# Comments on Houston's directional quadrature

The annotated statement: *for a cubic crystal, the average over directions of a quantity $I$ is estimated by*

$$\langle I\rangle_{\rm H}=\frac{10\,I_{[100]}+16\,I_{[110]}+9\,I_{[111]}}{35}.$$

**1. "A quantity $I$": which one?** Take a harmonic monatomic crystal of class $m\bar3m$ and volume $V$, with three branches $\omega_j(\mathbf q)$ numbered by increasing frequency. The density of states is

$$g(\omega)=\frac{V}{(2\pi)^3}\sum_j\int_{\rm BZ}d^3q\;\delta(\omega-\omega_j(\mathbf q)).$$

Write $\mathbf q=q\,\mathbf n$ with $|\mathbf n|=1$ and $d^3q=q^2\,dq\,d\Omega$. Where the radial derivative is nonzero, the delta function gives

$$g(\omega)=\frac{V}{2\pi^2}\langle I\rangle,\qquad I(\omega,\mathbf n)=\sum_j\sum_{\rm roots}\frac{q^2}{|\partial\omega_j/\partial q|},\qquad \langle I\rangle=\frac1{4\pi}\int I\,d\Omega .$$

The roots are the solutions of $\omega_j(q\mathbf n)=\omega$ inside the zone. The zone and the ordered frequencies are unchanged by every cubic operation, so $I$ is a cubic invariant of $\mathbf n$.

**2. "Harmonics of order 0, 4 and 6": why these three?** Let $\mathbf n=(x,y,z)$. A polynomial invariant under sign changes of the axes contains only $x^2,y^2,z^2$. Invariance under permutations makes it symmetric in them, hence a polynomial in $x^2+y^2+z^2=1$ and

$$e_2=x^2y^2+y^2z^2+z^2x^2,\qquad e_3=x^2y^2z^2 .$$

These have degrees 4 and 6. Through degree 7 the invariants on the sphere are therefore spanned by $1,e_2,e_3$. The same space is spanned by $1$ and the cubic harmonics

$$K_4=\tfrac15-e_2,\qquad K_6=e_3-\tfrac1{105}+\tfrac1{11}K_4 .$$

Made homogeneous with powers of $r^2=x^2+y^2+z^2$, both satisfy Laplace's equation, so their averages over the sphere vanish. Hence $\langle e_2\rangle=\frac15$ and $\langle e_3\rangle=\frac1{105}$.

**3. "10, 16, 9": where do they come from?** The fit is $I\approx A+Be_2+Ce_3$, matched in three directions:

| direction | $e_2$ | $e_3$ |
|---|---|---|
| [100] | 0 | 0 |
| [110] | 1/4 | 0 |
| [111] | 1/3 | 1/27 |

The matrix of rows $(1,e_2,e_3)$ is triangular with nonzero diagonal, so the fit is unique. Its average, $A+B/5+C/105$, is a weighted sum of the three values. Applying the weights to $1,e_2,e_3$ in turn requires

$$w_1+w_2+w_3=1,\qquad \frac{w_2}4+\frac{w_3}3=\frac15,\qquad \frac{w_3}{27}=\frac1{105}.$$

The last equation gives $w_3=9/35$, the second $w_2=4\left(\frac15-\frac3{35}\right)=16/35$, and the first $w_1=10/35$. This is the stated rule.

**4. "Estimated": what is the first error?** The rule integrates every cubic invariant through degree 7 without error. At degree 8 it fails: for $e_2^2$ it gives

$$\frac{16}{35}\cdot\frac1{16}+\frac9{35}\cdot\frac19=\frac2{35},\qquad\text{whereas}\qquad \langle e_2^2\rangle=\frac1{21}.$$

**5. The Debye coefficient.** For $\omega\to0$ the branches are $\omega_j=v_j(\mathbf n)q$, so

$$g(\omega)=\frac{V\omega^2}{2\pi^2}D,\qquad D=\Big\langle\sum_j v_j^{-3}\Big\rangle .$$

With density $\rho$ and elastic constants $C_{11},C_{12},C_{44}$, the values $\rho v_j^2$ are the eigenvalues of the Christoffel matrix

$$\Gamma_{ii}=C_{44}+(C_{11}-C_{44})n_i^2,\qquad \Gamma_{ik}=(C_{12}+C_{44})n_in_k\quad(i\ne k).$$

Set $a=C_{11}/C_{44}-1$, $b=C_{12}/C_{44}+1$ and $\rho v_j^2=C_{44}(1+\xi_j)$. Expanding the determinant on the unit sphere gives

$$\xi^3-a\,\xi^2+(a^2-b^2)e_2\,\xi-(a-b)^2(a+2b)e_3=0 .$$

Direction enters through $e_2$ and $e_3$ alone. The rule is thus free of error for $D$ if $\sum_jv_j^{-3}$ is linear in these two variables. An elastically isotropic medium, $a=b$, is the case with no dependence on direction at all.

In the three directions the eigenvalues $\rho v^2$ are:

- [100]: $C_{11}$, and $C_{44}$ twice.
- [110]: $\frac12(C_{11}+C_{12}+2C_{44})$, $C_{44}$, and $C'=\frac12(C_{11}-C_{12})$.
- [111]: $\frac13(C_{11}+2C_{12}+4C_{44})$, and $\frac13(C_{11}-C_{12}+C_{44})$ twice.

**6. Strong anisotropy spoils the Debye coefficient.** Let $C'\to0^+$ at fixed positive $C_{12}$ and $C_{44}$, and put $k=C_{12}/C_{44}$. At $C'=0$ the cubic gives

$$\frac{\det\Gamma}{C_{44}^3}=k(1-4e_2+12e_3)+4e_3 .$$

Schur's inequality, $1-4e_2+9e_3\ge0$, bounds this below by $(3k+4)e_3$. A zero needs $e_3=0$ and then $e_2=\frac14$, which selects the twelve $\langle110\rangle$ directions.

Near one of them let $\alpha$ be the angular deviation within the cube plane and $\beta$ that out of it. Reflection symmetry removes the term $\alpha\beta$. The other two eigenvalues tend to $C_{12}+C_{44}$ and $C_{44}$; dividing the determinant by their product fixes the quadratic terms. To leading order,

$$\rho v^2=C'+P\alpha^2+Q\beta^2,\qquad P=\frac{4C_{12}C_{44}}{C_{12}+C_{44}},\qquad Q=C_{44}.$$

Since $\int_0^\infty 2\pi s\,(C'+s^2)^{-3/2}ds=2\pi/\sqrt{C'}$, twelve such lobes contribute

$$D\simeq\rho^{3/2}\,\frac{12}{4\pi}\,\frac{2\pi}{\sqrt{PQ\,C'}}=\frac{6\rho^{3/2}}{\sqrt{PQ\,C'}} ,$$

while all other contributions stay bounded. The quadrature instead assigns the slow [110] value a fixed weight:

$$D_{\rm H}\simeq\frac{16}{35}\,\frac{\rho^{3/2}}{C'^{3/2}},\qquad \frac{D_{\rm H}}{D}\simeq\frac{16}{105}\,\frac{C_{44}}{C'}\sqrt{\frac{C_{12}}{C_{12}+C_{44}}} .$$

In this limit the overestimate grows without bound: the slow lobe narrows, but its weight does not.

**7. The peaks at higher frequency.** Suppose that on one of the three rays a nondegenerate, smooth branch has $\partial\omega/\partial q=0$ at $q_m>0$ inside the zone, with second derivative of magnitude $\kappa\ne0$. Then $|\omega-\omega_m|=\frac12\kappa(q-q_m)^2$ to leading order. On the side where roots exist, there are two, and together they give

$$I\simeq\frac{2q_m^2}{\sqrt{2\kappa\,|\omega-\omega_m|}} .$$

All weights and all terms of $I$ are positive, so nothing cancels this divergence in $\langle I\rangle_{\rm H}$.

The full density has no such divergence there. Each of the three rays is a rotation axis, so the transverse gradient vanishes too, and the point is a critical point in three dimensions. Let its three curvatures be nonzero. Two share a sign. Rescaled coordinates, with $s$ the radius in the plane of those two and $t$ along the third, turn the condition into $\varepsilon=\frac12(s^2\pm t^2)$, where $\varepsilon$ is the signed frequency distance. Integration over the plane gives

$$\int_0^\infty 2\pi s\,ds\;\delta\!\left(\varepsilon-\tfrac12s^2\mp\tfrac12t^2\right)=2\pi$$

wherever a root exists, and zero elsewhere. What remains is $2\pi$ times the allowed length in $|t|<t_0$, where $t_0$ bounds the neighbourhood:

- Upper sign: $4\pi\sqrt{2\varepsilon}$ for $\varepsilon>0$, and zero for $\varepsilon<0$.
- Lower sign: $4\pi t_0$ for $\varepsilon>0$, and $4\pi\left(t_0-\sqrt{2|\varepsilon|}\right)$ for small $\varepsilon<0$.

Both are finite, with a square-root kink. The frequency of the peak is a true critical frequency; its inverse-square-root form is spurious.

**8. A strongly anisotropic metal line.** Consider the bulk acoustic modes of a model cubic wiring metal with assumed constants $C_{11}=$ 150 GPa, $C_{12}=$ 130 GPa, $C_{44}=$ 80 GPa and assumed density 9000 kg/m³. Its anisotropy ratio is $C_{44}/C'=$ 8.00. The eigenvalues of comment 5 give these speeds in m/s:

| direction | longitudinal | transverse |
|---|---|---|
| [100] | 4080 | 2980 (twice) |
| [110] | 4940 | 2980, 1050 |
| [111] | 5200 | 1920 (twice) |

Define a mean speed by $\bar v=(3/D)^{1/3}$. The three-direction rule gives $\bar v_{\rm H}=$ 1800 m/s. Solving the cubic of comment 5 in every direction and integrating numerically over the sphere gives $\bar v=$ 2130 m/s. The coefficients stand in the ratio

$$\frac{D_{\rm H}}{D}=\text{1.64} .$$

The slow [110] mode alone supplies a fraction 0.764 of $D_{\rm H}$. For this model the quadrature therefore overestimates the low-frequency density of states, and more than half of its estimate comes from a single mode in a single sampled direction.

The plot below shows $D_{\rm H}/D$ against $C_{11}$, with $C_{12}=$ 130 GPa and $C_{44}=$ 80 GPa held fixed, together with the limiting law of comment 6. As $C_{11}$ falls towards $C_{12}$, $C'$ softens and the overestimate rises steeply. The limiting law follows this rise but lies below the computed ratio throughout the range shown.

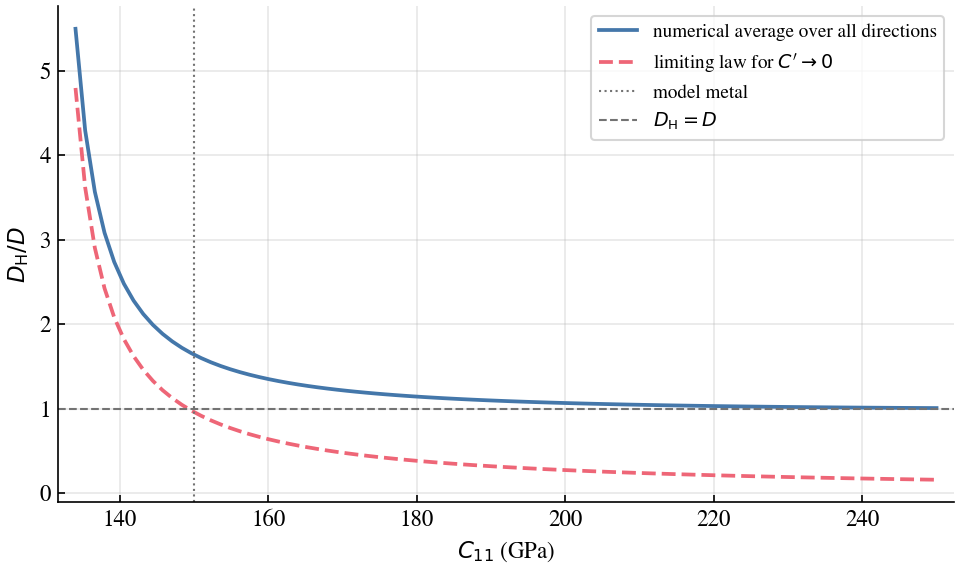

